# Dose expelled into the surface spike

## 1. Premises and conventions

A melted layer occupies depths $0<z<L$ below a flat surface at $z=0$. It freezes from the bottom towards the surface.

- **P1.** The front is planar and moves towards the surface at constant speed $V$.
- **P2.** Solute moves in the liquid by diffusion with constant diffusivity $D$. There is no convection, and liquid and solid have equal density, so freezing causes no flow.
- **P3.** Solute does not diffuse in the solid.
- **P4.** At the front $C_S=kC_L$, where $C_S$ and $C_L$ are the solid and liquid concentrations there. The partition coefficient $k$ is the one that holds at speed $V$, and $0<k<1$.
- **P5.** The melt starts with uniform concentration $C_0$.
- **P6.** No solute crosses the surface $z=0$.

Concentrations are numbers of atoms per volume. A dose is a number per area. *Excess* means the amount above the uniform level $C_0$.

Let $h(t)$ be the depth of the front, so $dh/dt=-V$. Let $x=h(t)-z$ be the distance ahead of the front, into the liquid.

## 2. Equations in the frame of the front

At fixed $z$ the coordinate $x$ falls at the rate $V$. Write $C(z,t)=c(x,t)$. Then

$$\left.\frac{\partial C}{\partial t}\right|_z=\frac{\partial c}{\partial t}-V\frac{\partial c}{\partial x},\qquad \frac{\partial^2 C}{\partial z^2}=\frac{\partial^2 c}{\partial x^2}.$$

Fick's second law, with constant $D$, becomes

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2}+V\frac{\partial c}{\partial x}.$$

Now the condition at the front. In a time $dt$, a liquid layer of thickness $V\,dt$ freezes.

- It held $c(0,t)\,V\,dt$ atoms per area.
- The new solid keeps $k\,c(0,t)\,V\,dt$.
- The difference must diffuse into the liquid.

Hence

$$-D\left.\frac{\partial c}{\partial x}\right|_{x=0}=V(1-k)\,c(0,t).$$

## 3. Steady profile

Treat the liquid ahead as unbounded, with $c\to C_0$ as $x\to\infty$. In the steady state $\partial c/\partial t=0$:

$$D c''+Vc'=0\quad\Longrightarrow\quad Dc'+Vc=\text{const}.$$

Far ahead $c'\to0$ and $c\to C_0$, so the constant is $VC_0$. At $x=0$ the front condition gives

$$-V(1-k)c(0)+Vc(0)=kVc(0)=VC_0 .$$

Therefore $c(0)=C_0/k$, and the solid forms at $kc(0)=C_0$. The first-order equation $Dc'+V(c-C_0)=0$ then has the solution

$$c(x)=C_0\left[1+\frac{1-k}{k}\,e^{-Vx/D}\right].$$

The enriched layer has decay length $D/V$. Its excess per area is

$$Q=\int_0^\infty (c-C_0)\,dx=C_0\,\frac{1-k}{k}\int_0^\infty e^{-Vx/D}dx,$$

$$\boxed{\,Q=\frac{C_0(1-k)D}{kV}\,}$$

In the steady state the enriched layer neither gains nor loses excess, because the solid takes up $C_0$ per volume and the liquid far ahead, into which the layer advances, holds $C_0$ per volume.

## 4. From moving layer to surface dose

Choose a depth $h$ at which the liquid still has the steady profile over $0<x<h$. The liquid then holds, per area,

$$N_h=\int_0^h c\,dx=C_0h+Q\left(1-e^{-Vh/D}\right).$$

After this moment no solute leaves the region $0<z<h$:

- the surface is impermeable (P6);
- the solid below $h$ accepts no solute by diffusion (P3).

When freezing is complete, the region contains the same $N_h$. Count here both the solute built into the solid and any solute left on the surface plane. The excess dose is

$$S_h=N_h-C_0h=Q\left(1-e^{-Vh/D}\right)\;\longrightarrow\;Q\qquad (Vh/D\to\infty).$$

Two consequences follow.

1. $Q$ is the excess. The total amount in the region is $C_0h+S_h$.
2. The last step used conservation alone. If $k$ or $V$ changes after the front has passed $h$, the dose $S_h$ stays the same, while its distribution within the region can change.

## 5. Where the excess comes from

The melt was uniform at the start, so the excess must have been withheld from the solid that froze first. This gives a second derivation of $Q$ and shows how far the front must travel.

Again treat the liquid ahead as unbounded. Use scaled variables

$$\xi=\frac{Vx}{D},\qquad \tau=\frac{V^2t}{D},\qquad u=\frac{c}{C_0}-1 .$$

After a travel distance $X=Vt$ one has $\tau=VX/D$. The problem becomes

$$u_\tau=u_{\xi\xi}+u_\xi,\qquad -u_\xi(0,\tau)=(1-k)\left[1+u(0,\tau)\right],$$

with $u(\xi,0)=0$ and $u\to0$ as $\xi\to\infty$.

**Laplace transform.** Let $U(\xi,s)=\int_0^\infty e^{-s\tau}u\,d\tau$ with $s>0$. Then $sU=U''+U'$. A trial solution $U=Ae^{-m\xi}$ requires $s=m^2-m$. The root that decays with $\xi$ is

$$m=\frac{1+\sqrt{1+4s}}{2}>1 .$$

The front condition gives $mA=(1-k)(1/s+A)$, so

$$A=\frac{1-k}{s(m-1+k)} .$$

**Solid concentration.** Let $\sigma(\tau)=C_S/C_0=k[1+u(0,\tau)]$. Its transform is

$$\hat\sigma=k\left(\frac1s+A\right)=\frac{km}{s(m-1+k)} .$$

Insert $s=m(m-1)$ and split into partial fractions:

$$\hat\sigma=\frac{k}{(m-1)(m-1+k)}=\frac{1}{m-1}-\frac{1}{m-1+k}.$$

With $p=s+\tfrac14$ one has $m=\sqrt p+\tfrac12$. Both terms have the form $1/(\sqrt p+a)$, with $a=-\tfrac12$ and $a=k-\tfrac12$. The standard transform pair is

$$\frac{1}{\sqrt p+a}\;\longleftrightarrow\;\frac{1}{\sqrt{\pi\tau}}-a\,e^{a^2\tau}\,\mathrm{erfc}(a\sqrt\tau).$$

The shift from $p$ to $s$ multiplies the function of $\tau$ by $e^{-\tau/4}$. The terms in $1/\sqrt{\pi\tau}$ cancel. Since $(k-\tfrac12)^2-\tfrac14=-k(1-k)$,

$$\sigma(\tau)=\tfrac12\,\mathrm{erfc}\!\left(-\tfrac12\sqrt\tau\right)+\left(k-\tfrac12\right)e^{-k(1-k)\tau}\,\mathrm{erfc}\!\left[\left(k-\tfrac12\right)\sqrt\tau\right].$$

At $\tau=0$ this gives $\sigma=k$. For $\tau\to\infty$ it gives $\sigma\to1$, the steady value.

**Total deficit.** The solute withheld from the solid, per area, is

$$\int_0^\infty(C_0-C_S)\,dX=\frac{C_0D}{V}\int_0^\infty(1-\sigma)\,d\tau .$$

The integral converges, since $1-\sigma$ decays exponentially. It is the value at $s\to0$ of the transform of $1-\sigma$:

$$\frac1s-\hat\sigma=\frac{1-k}{m(m-1+k)}\;\longrightarrow\;\frac{1-k}{k},$$

because $m\to1$. The deficit of the solid that froze first is therefore $C_0(1-k)D/(kV)=Q$, in agreement with Section 3.

## 6. How much travel is needed

Let $r(\tau)=\int_\tau^\infty(1-\sigma)\,d\tau'$ be the part of the scaled excess still missing after travel $\tau$. From $\sigma$ and $\mathrm{erfc}(-y)=2-\mathrm{erfc}(y)$,

$$1-\sigma=\tfrac12\,\mathrm{erfc}\!\left(\tfrac12\sqrt\tau\right)+\left(\tfrac12-k\right)e^{-k(1-k)\tau}\,\mathrm{erfc}\!\left[-\left(\tfrac12-k\right)\sqrt\tau\right].$$

Take $k\le\tfrac12$. Both terms are then non-negative. Use $\mathrm{erfc}(y)\le e^{-y^2}$ for $y\ge0$ in the first term and $\mathrm{erfc}\le2$ in the second. Integration gives

$$0\le r(\tau)\le 2e^{-\tau/4}+\frac{1-2k}{k(1-k)}\,e^{-k(1-k)\tau}.$$

The fraction of $Q$ still missing is $f=r\,k/(1-k)$. For a front that has travelled from $L$ to $h$, put $\tau_h=V(L-h)/D$. The two requirements are thus

$$\frac{Vh}{D}\gg1,\qquad \frac{k(1-k)V(L-h)}{D}\gg1 .$$

The first says that the enriched layer fits between front and surface. The second says that the layer has had time to fill. For small $k$ the filling distance is about $D/(kV)$, which exceeds the layer thickness $D/V$ by the factor $1/k$.

Conservation also sets a ceiling. The solid between $L$ and $h$ cannot give up more solute than the melt there contained, so the excess cannot exceed $C_0(L-h)$. If the boxed formula gives more than this, the melt was too shallow for the steady state.

## 7. Dependence on $k$ and $V$

At fixed $C_0$, $D$ and $V$,

$$\frac{\partial\ln Q}{\partial\ln k}=-\frac{1}{1-k}.$$

A small relative error in $k$ enters the dose with the opposite sign, enlarged by $1/(1-k)$. If $k$ depends on speed while $D$ does not, the chain rule gives

$$\frac{d\ln Q}{d\ln V}=-1-\frac{1}{1-k}\,\frac{d\ln k}{d\ln V}.$$

When $k$ rises with $V$, both terms are negative: a faster front has a thinner enriched layer and also a less enriched one. The value of $k$ in the boxed formula must therefore belong to the speed $V$ in the same formula.

## 8. Shape of the spike in the last film

The dose is fixed by Section 4. Its distribution is worked out here for a simplified model of the last film. Suppose that the last liquid film, of thickness $h_1$, is uniform in concentration and that $k$ stays constant. Let $M(y)$ be the solute per area in the film when its thickness is $y$, with $M(h_1)=M_1$.

The concentration is $M/y$. When the thickness changes by $dy<0$, the solid takes up $(kM/y)\,|dy|$. Hence

$$\frac{dM}{dy}=\frac{kM}{y}\quad\Longrightarrow\quad M(y)=M_1\left(\frac{y}{h_1}\right)^{k}.$$

The solid formed at depth $y$ has

$$C_S(y)=\frac{kM}{y}=\frac{kM_1}{h_1}\left(\frac{y}{h_1}\right)^{k-1}.$$

This grows without bound as $y\to0$, yet its integral from $0$ to $h_1$ is $M_1$. In this model the peak concentration is undefined and the dose is finite.

## 9. Illustration: iron contamination in a silicon melt

Consider a model silicon layer contaminated with iron. The melt depth is 1000 nm, the front speed is 5 m/s, and the uniform iron concentration is 10¹⁶ cm$^{-3}$. The partition coefficient at this speed is assumed to be $k=$ 0.02, and the liquid diffusivity is assumed to be 10⁻⁸ m$^2$/s. The results belong to this model.

**Layer thickness.** $D/V=$ 2 nm. The liquid at the steady front holds $C_0/k=$ 5.00 × 10¹⁷ cm$^{-3}$.

**Dose.** The boxed formula gives

$Q=$ 9.80 × 10¹⁰ cm$^{-2}$.

**Check of the two requirements.** Take the near-surface region to be $h=$ 40 nm deep, and treat the liquid as unbounded until the front reaches $h$.

| Quantity | Value |
|---|---|
| $Vh/D$ | 20 |
| part of $Q$ cut off by the surface, $e^{-Vh/D}$ | 2.06 × 10⁻⁹ |
| $k(1-k)V(L-h)/D$ | 9.41 |
| upper bound on the missing fraction $f$ | 8.20 × 10⁻⁵ |

Both fractions are below one thousandth, so the steady dose applies to this model melt.

The solid starts at $kC_0$ and climbs towards the steady level $C_0$, over a longer distance the smaller $k$ is. The curves show $C_S/C_0$ from Section 5 against the front travel $X$ for the model melt with $k=$ 0.02 and for two larger values of $k$, all with $V=$ 5 m/s and $D=$ 10⁻⁸ m$^2$/s. The area between a curve and the steady level, multiplied by $C_0$, is the solute withheld from the solid.

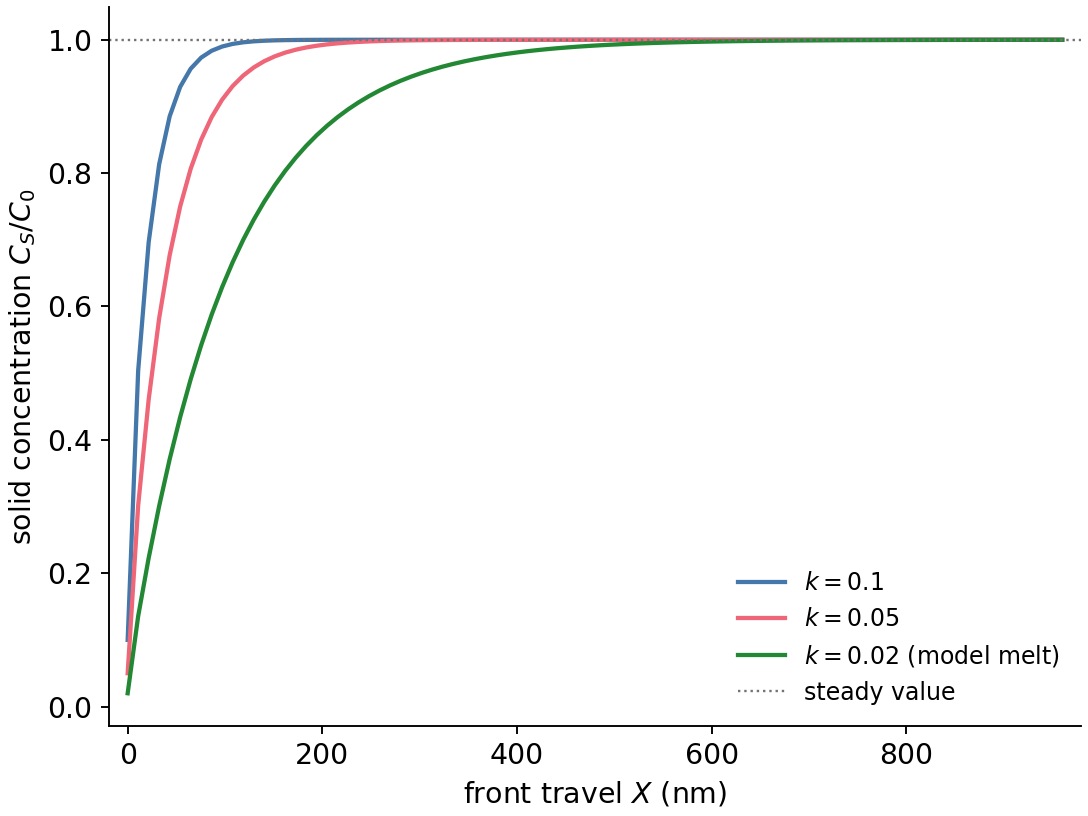

**Solute budget.** The melt contained $C_0L=$ 1.00 × 10¹² cm$^{-2}$ of iron. The excess moved to the surface is 9.80 % of it. This equals the iron content of a melt layer 98 nm thick, and the solid that froze first lacks the same amount.

**Near-surface region.** With the excess $S_h$ added to the background, the mean iron concentration over the outer 40 nm is $C_0+S_h/h=$ 3.45 × 10¹⁶ cm$^{-3}$, which is 3.45 times the initial level.